**Statement.** Let a nucleus of charge $Z$ be clamped at the origin, and let $N$ nonrelativistic electrons form closed shells. In atomic units a weak uniform field $F$ along $z$ adds $Fz$ to each electron's energy. The dipole shielding factor is
$$\beta=-\frac1F\sum_{i=1}^N\left\langle \frac{z_i}{r_i^3}\right\rangle ,$$
taken to first order in $F$, so the field at the nucleus is $(1-\beta)F$. If the mean field follows the electrons (coupled Hartree-Fock), $\beta=N/Z$. If shell $k$, with $n_k$ electrons, responds in a frozen mean field $s_k/r$, then
$$\beta_{\rm u}=\sum_k\frac{n_k}{Z-s_k}=\frac NZ+\frac1{Z^2}\sum_k n_ks_k+\dots$$

**Where the assumption enters.** Displace all orbitals of the Hartree-Fock determinant rigidly along $z$. The kinetic energy and the electron repulsion, exchange included, do not change. The energy is stationary under free orbital variation, so the remaining terms give
$$Z\sum_i\left\langle\frac{z_i}{r_i^3}\right\rangle+NF=0,\qquad \beta=\frac NZ .$$
The repulsion drops out because every electron's field moves with that electron. This is the assumption of a self-consistent response.

**The correction.** Now fix the mean field at its zero-field form, modelled by a local central potential $v_k(r)$ for each shell. Displacing the orbitals no longer displaces $v_k$, and the balance becomes
$$Z\beta_{\rm u}=N+\frac1F\sum_i\left\langle\frac{z_i}{r_i}\,v_{k(i)}'(r_i)\right\rangle .$$
For $v_k=s_k/r$ the last term is $\sum_k s_k\beta_k$, where $\beta_k$ is the contribution of shell $k$. The balance holds for each shell separately, so $(Z-s_k)\beta_k=n_k$. Summing over shells and expanding in $s_k/Z$ gives the stated series. In a filled $n=2$ shell, mixing of 2s and 2p leaves the total density unchanged, so the degeneracy does no harm.

**Higher multipoles.** Let the perturbation of one 1s electron in a charge $\zeta$ be $F_Lr^LP_L(\cos\theta)$ with $L\ge1$, and define $\beta_L=-\langle P_L/r^{L+1}\rangle/F_L$. The first-order function is $F_L\,f(r)P_L\psi_{1s}$ with
$$f=-\frac{r^{L+1}}{\zeta(L+1)}-\frac{r^L}{\zeta^2L}.$$
With $\langle1/r\rangle=\zeta$ this yields
$$\beta_L=\frac{2}{2L+1}\left[\frac1{\zeta(L+1)}+\frac1{\zeta L}\right]=\frac{2}{L(L+1)\zeta}.$$
A one-electron ion has $\zeta=Z$, hence $1/(3Z)$ for the field gradient. A frozen field $s/r$ sets $\zeta=Z-s$, and the first correction is $2s/[L(L+1)Z^2]$.

**Size in Na⁺.** Here $Z=11$ and $N=10$. The model assumes $s_1=0.3$ for the two 1s electrons and $s_2=4$ for the eight electrons with $n=2$.

| Dipole quantity | Value |
|---|---|
| Coupled, $N/Z$ | 0.909 |
| First correction, $\sum_k n_ks_k/Z^2$ | 0.269 |
| Full correction, $\beta_{\rm u}-N/Z$ | 0.421 |
| Uncoupled, $\beta_{\rm u}$ | 1.33 |

The first correction is 29.6 % of the coupled value, and the full one is 46.3 %. The coupled field at the nucleus is $0.0909\,F$. The uncoupled model gives $-0.330\,F$, which has the wrong sign. These uncoupled values belong to the model with its assumed screening.

The uncoupled factor passes 1, where the field at the nucleus changes sign, already at $s_2=1.16$, and it pulls away from its first-order form as $s_2$ grows. The curves show $\beta$ against the screening $s_2$ of the $n=2$ shell, with $Z=11$, $N=10$ and $s_1=0.3$ held fixed.

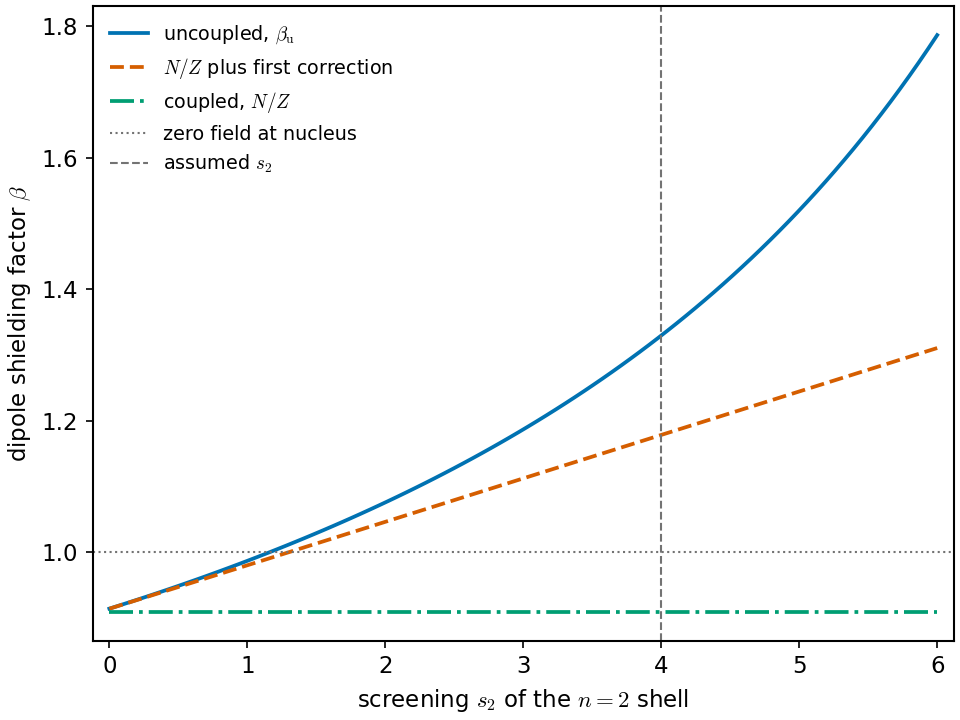

